# Why does strain split the transition of a chiral superconductor unevenly?

**Question**

Suppose CsV₃Sb₅ or SrPtAs is modelled as a hexagonal superconductor with an $E_{2g}$ pairing doublet $(\eta_x,\eta_y)$, transforming as $(x^2-y^2,\,2xy)$, that condenses into the chiral state $\eta_y=\pm i\eta_x$. A strain $e=e_{xx}-e_{yy}$ adds

$$g\,e\,(|\eta_x|^2-|\eta_y|^2)$$

to the free energy. This term acts equally and oppositely on the two components, so why are the two transitions not symmetric about $T_c$? How do they share the specific-heat jump? I would like a model that can be solved by hand and compared with Ginzburg–Landau theory.

---

**Answer**

At weak coupling, the component that condenses first competes with the other and delays it. For small strain, the lower transition then moves twice as far as the upper one and carries half as large a jump. Three levels suffice to show this.

Throughout, the order parameter is uniform and treated in mean-field theory, there is no magnetic field, and the strain is held fixed with $e_{xy}=0$. Any effect of $e_{xx}+e_{yy}$ is absorbed in $T_c$. Write $X=|\eta_x|^2$ and $Y=|\eta_y|^2$.

## The three-level model

Put one spin-degenerate level at the Fermi energy on each of the three M points of the hexagonal Brillouin zone, at polar angles $j\pi/3$ with $j=0,1,2$. Their singlet gaps are

$$\Delta_j=\eta_xu_j+\eta_yv_j,\qquad u_j+iv_j=\sqrt2\,e^{2\pi ij/3}.$$

Three is the minimum: a threefold rotation multiplies $u+iv$ by a phase different from 1, so a level mapped onto itself has no gap, and all other levels come in threes.

The Hamiltonian $\Delta_jc^\dagger_{j\uparrow}c^\dagger_{j\downarrow}+\text{h.c.}$ has eigenvalues $0,0,\pm E_j$, where $E_j=|\Delta_j|$. Its partition function is $4\cosh^2x_j$, with $x_j=E_j/2k_BT$. With an attraction $V$ in the doublet channel, the free energy per level, measured from the normal state, is

$$F=\frac{X+Y}{V}+ge\,(X-Y)-\frac{2k_BT}{3}\sum_j\ln\cosh x_j. \tag{1}$$

Define $\epsilon=geV$ and take $-1/5<\epsilon<1$. The terms of (1) linear in $X$ and $Y$ have coefficients $(1\pm\epsilon)/V-1/4k_BT$. The first to vanish on cooling sets the upper transition:

$$T_{c1}=\frac{T_c}{1-|\epsilon|},\qquad k_BT_c=\frac V4 .$$

## Solving it

The gaps satisfy $\sum_jE_j^2=3(X+Y)$ and $E_0^2=2X$, so (1) separates:

$$F=\frac13\sum_j\left[\frac{E_j^2}{4k_B\Theta_j}-2k_BT\ln\cosh x_j\right],\qquad \Theta_0=\frac{T_c}{1+2\epsilon},\quad \Theta_1=\Theta_2=\frac{T_c}{1-\epsilon}.$$

The levels remain linked by $\Delta_0+\Delta_1+\Delta_2=0$, which requires the three $E_j$ to be the sides of a triangle. Without this constraint, each bracket is minimised by $E_j=0$ above $\Theta_j$ and by

$$h(x_j)\equiv\frac{\tanh x_j}{x_j}=\frac{T}{\Theta_j} \tag{2}$$

below it.

Because $h$ decreases, $F$ is strictly convex in the $E_j^2$. These are linear in $X$, $Y$ and $Z=\operatorname{Re}(\eta_x^*\eta_y)$, which fill the convex cone $Z^2\le XY$. The minimising $E_j$ are therefore unique, and the symmetry $1\leftrightarrow2$ gives $E_1=E_2$, that is $Z=0$. Hence

$$X=\frac{E_0^2}{2},\qquad Y=\frac{4E_1^2-E_0^2}{6}.$$

If both are nonzero, the relative phase is $\pm\pi/2$ and the state is chiral. The lower transition is the point where the triangle of gaps acquires an area.

### Positive $\epsilon$

Here $\Theta_0<\Theta_1$, so the free minima obey $E_0\le E_1=E_2$ and satisfy the constraint. Levels 1 and 2 open their gaps at $T_{c1}$, with $\eta_y$ alone. Level 0 sits on the node of that component and stays ungapped down to

$$T_{c2}=\Theta_0=\frac{T_c}{1+2\epsilon}. \tag{3}$$

Just below its own $\Theta_j$, a level has $x_j^2\simeq3(1-T/\Theta_j)$ by (2). Its entropy relative to the normal state is

$$2k_B(\ln\cosh x_j-x_j\tanh x_j)\simeq-k_Bx_j^2 ,$$

so its heat capacity jumps by $3k_B$, which enters the average with weight $1/3$. Two levels open at $T_{c1}$ and one at $T_{c2}$, giving $\Delta C_1=2k_B$ and $\Delta C_2=k_B$. For every $0<\epsilon<1$,

$$\boxed{\frac{1/T_{c2}-1/T_c}{1/T_c-1/T_{c1}}=2,\qquad\frac{\Delta C_2}{\Delta C_1}=\frac12 .} \tag{4}$$

### Negative $\epsilon$

Let $q=-\epsilon$. Now $\eta_x$ condenses first, and the triangle stays flat, $E_0=2E_1$, as long as the free minima have $E_0>2E_1$. It opens when the solutions of (2) reach $x_0=2x_1$. With $w=\tanh x_1$, this condition reads

$$\frac{h(2x_1)}{h(x_1)}=\frac1{1+w^2}=\frac{1-2q}{1+q}.$$

It has a single root, and (2) then gives

$$T_{c2}=\frac{T_c}{1+q}\,\frac{w}{\operatorname{artanh}w},\qquad w^2=\frac{3q}{1-2q}. \tag{5}$$

As $q\to1/5$, $w\to1$ and $T_{c2}$ falls to zero.

## The general statement

With $t=T-T_c$ and constant coefficients, the quartic Ginzburg–Landau free energy is

$$f=at(X+Y)+ge(X-Y)+b_1(X+Y)^2+\frac{b_2}{2}\left(\eta_x^{*2}\eta_y^2+\text{c.c.}\right)+b_3XY .$$

Take $a,b_1,b_2>0$, so that the relative phase is $\pm\pi/2$. Let $P$ be whichever of $X,Y$ the strain favours and $Q$ the other. Then

$$f=a(t-\delta)P+a(t+\delta)Q+b_1(P^2+Q^2+2rPQ),$$

$$\delta=\frac{|ge|}{a},\qquad r=\frac{2b_1+b_3-b_2}{2b_1}.$$

We require $|r|<1$, which makes the unstrained chiral state the stable minimum.

Below $t=\delta$, $P=a(\delta-t)/2b_1$ and $f=-a^2(\delta-t)^2/4b_1$. This condensate changes the coefficient of $Q$ to $a(t+\delta)+2b_1rP$, which vanishes at the second transition:

$$\boxed{T_{c1}=T_c+\delta,\qquad T_{c2}=T_c-\delta\,\frac{1+r}{1-r}.} \tag{6}$$

The symmetric splitting you expected is the case $r=0$. Below $T_{c2}$, minimising over $P+Q$ and $P-Q$ gives

$$f=-\frac{a^2}{2b_1}\left[\frac{t^2}{1+r}+\frac{\delta^2}{1-r}\right].$$

From $C=-T\,\partial_T^2f$, the excess $C/T$ is $a^2/2b_1$ between the transitions and $a^2/[b_1(1+r)]$ below both. Therefore

$$\boxed{\frac{\Delta C_2/T_{c2}}{\Delta C_1/T_{c1}}=\frac{1-r}{1+r},} \tag{7}$$

which is also the limit of $\Delta C_2/\Delta C_1$ as $\delta\to0$.

Take weak coupling to mean a quartic term $K\langle|\Delta|^4\rangle$, with $K>0$, real basis functions $u,v$ and a Fermi-surface average of hexagonal symmetry. Threefold rotation forces $\langle(u+iv)^4\rangle$ and $\langle(u+iv)^2(u^2+v^2)\rangle$ to vanish. Thus $\langle u^3v\rangle=\langle uv^3\rangle=0$ and $\langle u^4\rangle=\langle v^4\rangle=3m$, where $m=\langle u^2v^2\rangle$. It follows that

$$b_1=3Km,\qquad b_2=-b_3=2Km,\qquad r=\frac13 ,$$

whatever the shape of the Fermi surface. The factors in (6) and (7) become 2 and $1/2$.

## Comparison

Expanding (1) about $T_c$ gives $a=1/(4k_BT_c^2)$, $K=1/[96(k_BT_c)^3]$ and $m=1/2$, so $\delta=|\epsilon|T_c$. The closed forms expand as

$$\frac{T_{c1}}{T_c}=1+|\epsilon|+\epsilon^2+\dots,\qquad \frac{T_{c2}}{T_c}=\begin{cases}1-2|\epsilon|+4\epsilon^2+\dots,&\epsilon>0,\\ 1-2|\epsilon|-\tfrac45\epsilon^2+\dots,&\epsilon<0.\end{cases}$$

Both signs reproduce (6) with $r=1/3$ at first order, including the cusp at zero strain. The sign of the strain enters at second order.

For numbers, assume the model parameters $T_c$ = 2 K and $gV$ = 10, so that $V$ = 0.689 meV. The results belong to the model and are not predictions for either compound. Temperatures are in kelvin.

| Strain magnitude | $T_{c1}$, model | $T_{c1}$, eq. (6) | $T_{c2}$, $e>0$, eq. (3) | $T_{c2}$, $e<0$, eq. (5) | $T_{c2}$, eq. (6) |
|---|---|---|---|---|---|
| 0.001 | 2.0202 | 2.0200 | 1.9608 | 1.9598 | 1.9600 |
| 0.005 | 2.1053 | 2.1000 | 1.8182 | 1.7938 | 1.8000 |
| 0.01 | 2.2222 | 2.2000 | 1.6667 | 1.5622 | 1.6000 |

In each row the Ginzburg–Landau value of $T_{c2}$ lies between the model's values for the two signs.

The plot below shows both transition temperatures against the strain magnitude for $T_c$ = 2 K and $gV$ = 10, with the straight Ginzburg–Landau lines of (6) for $r=1/3$. At small strain the model follows these lines, and the lower transition moves away from $T_c$ twice as fast as the upper one. At larger strain the two signs separate: $T_{c2}$ stays above its line for $e>0$, while for $e<0$ it drops below and falls steeply as $|e|$ approaches 0.020, where $q=1/5$.

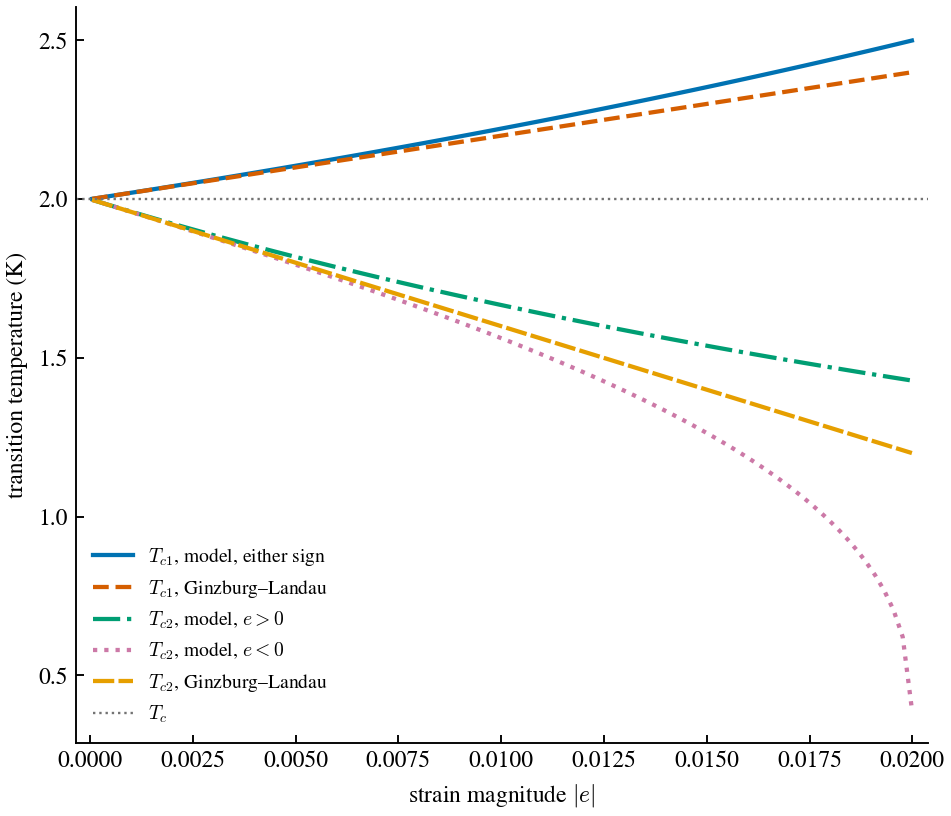

For $e>0$, the model's jumps give

$$\frac{\Delta C_2/T_{c2}}{\Delta C_1/T_{c1}}=\frac{1+2\epsilon}{2(1-\epsilon)},$$

which is 0.515, 0.579 and 0.667 at the three strains. This tends to the value $1/2$ of (7) as $\epsilon\to0$ and departs from it at first order. The quartic theory thus gives the model's initial slopes and its zero-strain jump ratio, and for $e>0$ that ratio counts the model's levels: two open their gaps at the upper transition and one at the lower.